# Regrowth time of an amorphous layer in a graded silicon–germanium buffer

## Problem

A relaxed $\mathrm{Si}_{1-y}\mathrm{Ge}_y$ buffer has a graded region of thickness $L$ = 600 nm. Its germanium fraction $y$ rises linearly from $y_1$ = 50 % at the bottom to $y_2$ = 80 % at the free surface. Implantation has made the whole graded region amorphous and has left the material below it crystalline. The wafer is annealed at $T$ = 775 K, and the layer regrows by solid-phase epitaxy from the bottom to the surface.

Treat the buffer as a model system with the following premises.

1. The amorphous–crystalline interface is planar and starts to move at time $t=0$. No crystallites nucleate in the amorphous material ahead of it.
2. The interface velocity is $v=v_0\exp(-E/kT)$, where $k$ is Boltzmann's constant. The activation energy $E$ is set by the composition at the current position of the interface. The model contains no dependence on stress, doping or implantation damage.
3. The prefactor $v_0$ is independent of composition, $E$ is linear in $y$, and neither depends on temperature. The assumed values are $v_0$ = 1.0 × 10⁹ cm/s, $E_1$ = 2.5 eV at $y_1$ and $E_2$ = 2.2 eV at $y_2$.
4. The composition profile stays fixed during the anneal, and each slice of the layer has the same thickness in the amorphous and the crystalline state.
5. The temperature is uniform and constant during the anneal. Heating and cooling take no time.

All numerical results are those of this model with its assumed parameters. Use $k$ = 8.617 × 10⁻⁵ eV/K.

**(a)** Derive the time at which the interface reaches a given height, and the time $t_R$ needed to regrow the whole layer. Check the limit of a uniform layer.

**(b)** Evaluate the initial and final velocities and $t_R$. Compare $t_R$ with two estimates that use a constant velocity: the velocity at the middle of the layer, and the arithmetic mean of the initial and final velocities.

**(c)** Find the position of the interface as a function of time. What fraction of $t_R$ is spent in the lower half of the layer? What amorphous thickness remains if the anneal is stopped after $t_a$ = 180 s, and what is the composition at the interface then?

**(d)** Find $t_R$ and the thickness remaining after $t_a$ for a layer with the reverse grading, which starts at $y_2$ on a relaxed crystal of that composition and ends at $y_1$ at the surface.

**(e)** Derive and evaluate the apparent activation energy $E_{\mathrm{app}}=\mathrm{d}\ln t_R/\mathrm{d}(1/kT)$. Show that the Arrhenius plot of $t_R$ is convex.

**(f)** At what temperature does the layer regrow in $t^*$ = 60 s?

## Solution

### (a) Regrowth time

Let $z$ be the height above the initial interface, so that the surface is at $z=L$ and the velocity $v=\mathrm{d}z/\mathrm{d}t$ is positive. The composition is linear in $z$ and the activation energy is linear in the composition. Hence

$$
y(z)=y_1+(y_2-y_1)\frac{z}{L},\qquad E(z)=E_1+(E_2-E_1)\frac{z}{L}.
$$

By premises 2, 4 and 5 the velocity is a function of position with no explicit dependence on time. The interface crosses a slice of thickness $\mathrm{d}z$ in the time $\mathrm{d}t=\mathrm{d}z/v(z)$, and the times for successive slices add:

$$
t(z)=\int_0^z\frac{\mathrm{d}z'}{v(z')}=\frac{1}{v_0}\int_0^z \exp\left[\frac{E(z')}{kT}\right]\mathrm{d}z'. \tag{1}
$$

For $E_2\neq E_1$, take $E$ as the variable of integration, with $\mathrm{d}z'=L\,\mathrm{d}E/(E_2-E_1)$:

$$
t(z)=\frac{L}{v_0(E_2-E_1)}\int_{E_1}^{E(z)}e^{E/kT}\,\mathrm{d}E
=\frac{L\,kT}{v_0(E_2-E_1)}\left[e^{E(z)/kT}-e^{E_1/kT}\right]. \tag{2}
$$

At the surface $E(L)=E_2$, so the regrowth time is

$$
\boxed{\,t_R=\frac{L\,kT}{v_0}\,\frac{e^{E_2/kT}-e^{E_1/kT}}{E_2-E_1}\,} \tag{3}
$$

The factor $L/v_0$ is a time, and $kT/(E_2-E_1)$ is a ratio of two energies. The numerator and the denominator of the last fraction have the same sign, so $t_R$ is positive for either direction of the grading.

For $E_2\to E_1$ the last fraction becomes the derivative of $e^{E/kT}$ with respect to $E$, which is $e^{E_1/kT}/kT$. Then $t_R\to(L/v_0)\,e^{E_1/kT}$, the thickness divided by the constant velocity of a uniform layer.

In the present layer $E_1>E_2$. It is convenient to define the positive quantities

$$
\Delta E=E_1-E_2,\qquad \delta=\frac{\Delta E}{kT},\qquad \ell=\frac{L}{\delta},\qquad \tau=\frac{\ell}{v_1},
$$

where $v_1=v_0e^{-E_1/kT}$ is the initial velocity. The activation energy falls by $kT$ over the length $\ell$. The velocity and equations (2) and (3) become

$$
v(z)=v_1e^{z/\ell},\qquad t(z)=\tau\left(1-e^{-z/\ell}\right),\qquad t_R=\tau\left(1-e^{-\delta}\right). \tag{4}
$$

### (b) Numerical values and constant-velocity estimates

The thermal energy is $kT$ = 0.06678 eV, which gives the exponents $E_1/kT$ = 37.43 and $E_2/kT$ = 32.94. With $v_0$ = 1.00 × 10¹⁶ nm/s, the initial and final velocities are

- $v_1=v_0e^{-E_1/kT}$ = (1.00 × 10¹⁶ nm/s) × 5.53 × 10⁻¹⁷ = **0.553 nm/s**,
- $v_2=v_0e^{-E_2/kT}$ = (1.00 × 10¹⁶ nm/s) × 4.94 × 10⁻¹⁵ = **49.4 nm/s**.

The interface speeds up by the factor $e^{\delta}$ = 89.3 on its way to the surface. The scales in equation (4) are

- $\delta$ = (0.300 eV)/(0.06678 eV) = 4.492,
- $\ell$ = (600 nm)/4.492 = 133.6 nm,
- $\tau$ = (133.6 nm)/(0.5529 nm/s) = 241.6 s.

The regrowth time is therefore

$t_R$ = (241.6 s) × (1 − 0.0112) = **239 s**.

*Velocity at the middle of the layer.* At $z=L/2$ the activation energy is $E_m=(E_1+E_2)/2$ = 2.35 eV, and the velocity is $v_m=v_0e^{-E_m/kT}$ = 5.23 nm/s. The first estimate is $L/v_m$ = **115 s**.

To relate it to $t_R$, write $E_1=E_m+\Delta E/2$ and $E_2=E_m-\Delta E/2$, and take the factor $e^{E_m/kT}$ out of equation (3):

$$
t_R=\frac{L}{v_m}\,\frac{e^{\delta/2}-e^{-\delta/2}}{\delta}=\frac{L}{v_m}\,\frac{\sinh(\delta/2)}{\delta/2}. \tag{5}
$$

The series $\sinh x/x=1+x^2/6+\dots$ has positive terms, so this ratio exceeds 1 for real $x\neq0$. The first estimate is thus too short, here by the factor 2.08.

*Mean of the end velocities.* Since $v_1=v_me^{-\delta/2}$ and $v_2=v_me^{\delta/2}$, their arithmetic mean is $\bar v=v_m\cosh(\delta/2)$ = 25.0 nm/s. The second estimate is $L/\bar v$ = **24.0 s**. Inserting $v_m=\bar v/\cosh(\delta/2)$ in equation (5) and using $2\sinh(\delta/2)\cosh(\delta/2)=\sinh\delta$ gives

$$
t_R=\frac{L}{\bar v}\,\frac{\sinh\delta}{\delta}.
$$

This estimate is too short by the factor 9.94. By equation (1), the quantity to be averaged over the thickness is $1/v$. The constant velocity that reproduces the regrowth time is accordingly the harmonic mean of $v$ over the layer, $L/t_R$ = 2.51 nm/s.

### (c) Motion of the interface

Solving the second of equations (4) for $z$, and differentiating with respect to time, gives

$$
z(t)=-\ell\,\ln\left(1-\frac{t}{\tau}\right),\qquad v(t)=\frac{v_1}{1-t/\tau},\qquad 0\le t\le t_R. \tag{6}
$$

Because $t_R=\tau(1-e^{-\delta})$ is less than $\tau$, the argument of the logarithm stays positive and the velocity stays finite up to the surface. Equations (4) give the following values at equal steps in height.

| $z$ (nm) | Ge fraction (%) | $E$ (eV) | $v$ (nm/s) | $t(z)$ (s) |
|---|---|---|---|---|
| 0 | 50 | 2.50 | 0.553 | 0 |
| 200 | 60 | 2.40 | 2.47 | 188 |
| 400 | 70 | 2.30 | 11.0 | 229 |
| 600 | 80 | 2.2 | 49.4 | 239 |

The fraction of the time spent in the lower half follows from $1-e^{-\delta}=(1-e^{-\delta/2})(1+e^{-\delta/2})$:

$$
\frac{t(L/2)}{t_R}=\frac{1-e^{-\delta/2}}{1-e^{-\delta}}=\frac{1}{1+e^{-\delta/2}}.
$$

With $e^{-\delta/2}$ = 0.106, the lower, silicon-richer half takes **90.4 %** of the regrowth time.

The interrupted anneal has $t_a<t_R$, so equation (6) applies. With $t_a/\tau$ = 0.7451, the regrown thickness is

$z_a$ = −(133.6 nm) × ln(0.2549) = 183 nm.

The remaining amorphous thickness is $L-z_a$ = **417 nm**, and the germanium fraction at the interface is $y(z_a)$ = **59.1 %**. After 75.4 % of the regrowth time, 30.4 % of the layer has crystallised.

### (d) Reverse grading

Reversing the grading exchanges $E_1$ and $E_2$. The numerator and the denominator in equation (3) both change sign, so the regrowth time is again **239 s**. The interface crosses the same slices in the opposite order.

The intermediate times do change. At height $z$ the reversed layer has the velocity $v(L-z)$, where $v$ is the function in equation (4). The substitution $z''=L-z'$ gives

$$
t_{\mathrm{rev}}(z)=\int_0^z\frac{\mathrm{d}z'}{v(L-z')}=\int_{L-z}^{L}\frac{\mathrm{d}z''}{v(z'')}=t_R-t(L-z).
$$

The thickness $d=L-z$ that remains at time $t_a$ therefore satisfies $t(d)=t_R-t_a$. By equation (6), with $\ell$ and $\tau$ as in part (b),

$$
d=-\ell\,\ln\left(1-\frac{t_R-t_a}{\tau}\right).
$$

With $t_R-t_a$ = 58.9 s, the result is $d$ = **37.3 nm**. This is less than the 417 nm of part (c), because the reversed layer regrows its fast, germanium-rich part first.

The two gradings take very different paths to the same regrowth time: the original layer thins slowly at first and rapidly at the end, while the reversed layer does the opposite. The plot shows the remaining amorphous thickness against time for $L$ = 600 nm and $T$ = 775 K, with the straight line for the constant velocity $L/t_R$ lying between the two curves. At the marked time $t_a$ = 180 s the curves give the 417 nm and 37.3 nm found above.

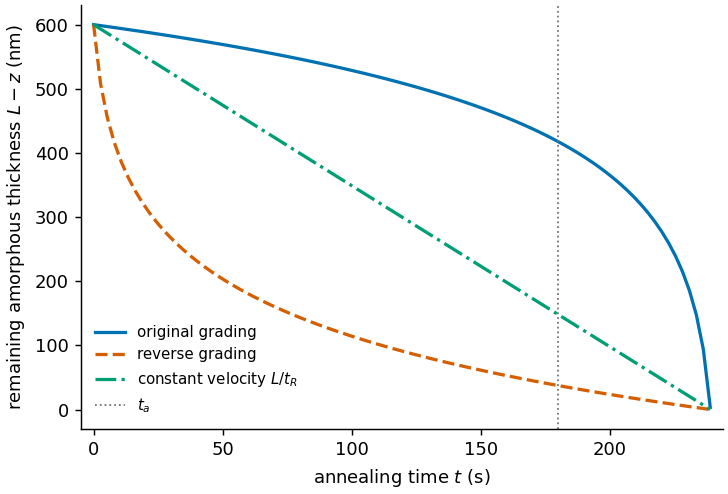

### (e) Apparent activation energy

Put $\beta=1/kT$. Logarithms of times are taken in a fixed unit, which drops out of the derivatives. Equation (1) gives $t_R=v_0^{-1}\int_0^L e^{\beta E(z)}\,\mathrm{d}z$. Since $v_0$ and $E(z)$ do not depend on temperature, differentiation under the integral yields

$$
E_{\mathrm{app}}=\frac{\mathrm{d}\ln t_R}{\mathrm{d}\beta}
=\frac{\int_0^L E\,e^{\beta E}\,\mathrm{d}z}{\int_0^L e^{\beta E}\,\mathrm{d}z}
=\frac{1}{t_R}\int_0^{t_R}E\,\mathrm{d}t\equiv\langle E\rangle. \tag{7}
$$

The third form uses $\mathrm{d}t=e^{\beta E}\,\mathrm{d}z/v_0$. The apparent activation energy is thus the time average of the activation energy at the moving interface, and it lies between $E_2$ and $E_1$.

For a closed form, write equation (3) as

$$
t_R=\frac{L}{v_0}\,\frac{e^{\beta E_1}\left(1-e^{-\beta\Delta E}\right)}{\beta\,\Delta E}.
$$

The factors $e^{\beta E_1}$, $1/\beta$ and $1-e^{-\beta\Delta E}$ each contribute one term to the logarithmic derivative:

$$
E_{\mathrm{app}}=E_1-kT+\frac{\Delta E}{e^{\delta}-1}. \tag{8}
$$

At 775 K this gives

$E_{\mathrm{app}}$ = 2.5 eV − 0.0668 eV + 0.0034 eV = **2.437 eV**.

The value exceeds the mid-layer energy $E_m$ = 2.35 eV, since the time average gives more weight to the slow slices, in which $E$ is large.

Differentiating equation (7) once more gives the variance of $E$ over the time of the anneal, and differentiating equation (8) gives its closed form:

$$
\frac{\mathrm{d}^2\ln t_R}{\mathrm{d}\beta^2}=\langle E^2\rangle-\langle E\rangle^2
=(kT)^2\left[1-\left(\frac{\delta/2}{\sinh(\delta/2)}\right)^2\right]. \tag{9}
$$

The bracket is positive for $\delta\neq0$ by the inequality used in part (b). The plot of $\ln t_R$ against $1/kT$ is therefore convex. At 775 K the square root of the variance is 0.0586 eV.

### (f) Temperature for a prescribed regrowth time

By equation (7) the slope $E_{\mathrm{app}}$ is positive, so $t_R$ decreases monotonically as the temperature rises. The condition $t_R=t^*$ has at most one solution $T^*$, and since $t^*$ is shorter than the time found in part (b), that solution must lie above 775 K.

A first value $T'$ follows from the tangent to the Arrhenius plot at $T$:

$$
\frac{1}{kT'}=\frac{1}{kT}-\frac{1}{E_{\mathrm{app}}}\ln\frac{t_R(T)}{t^*}.
$$

With $\ln[t_R(T)/t^*]$ = 1.382,

$1/kT'$ = 14.974 eV⁻¹ − 1.382/(2.437 eV) = 14.407 eV⁻¹,

so that $T'$ = 805.50 K.

A strictly convex curve lies above its tangent away from the point of contact. The regrowth time at $T'$ must therefore exceed $t^*$, and $T^*$ must exceed $T'$. Equation (3) confirms this: it gives $t_R(T')$ = 60.03 s. Solving

$$
\frac{L\,kT^*}{v_0}\,\frac{e^{E_2/kT^*}-e^{E_1/kT^*}}{E_2-E_1}=t^*
$$

numerically gives $T^*$ = **805.51 K**, which is 0.013 K above the tangent value. In this model, raising the temperature by 30.5 K shortens the regrowth of the graded layer from 239 s to 60 s.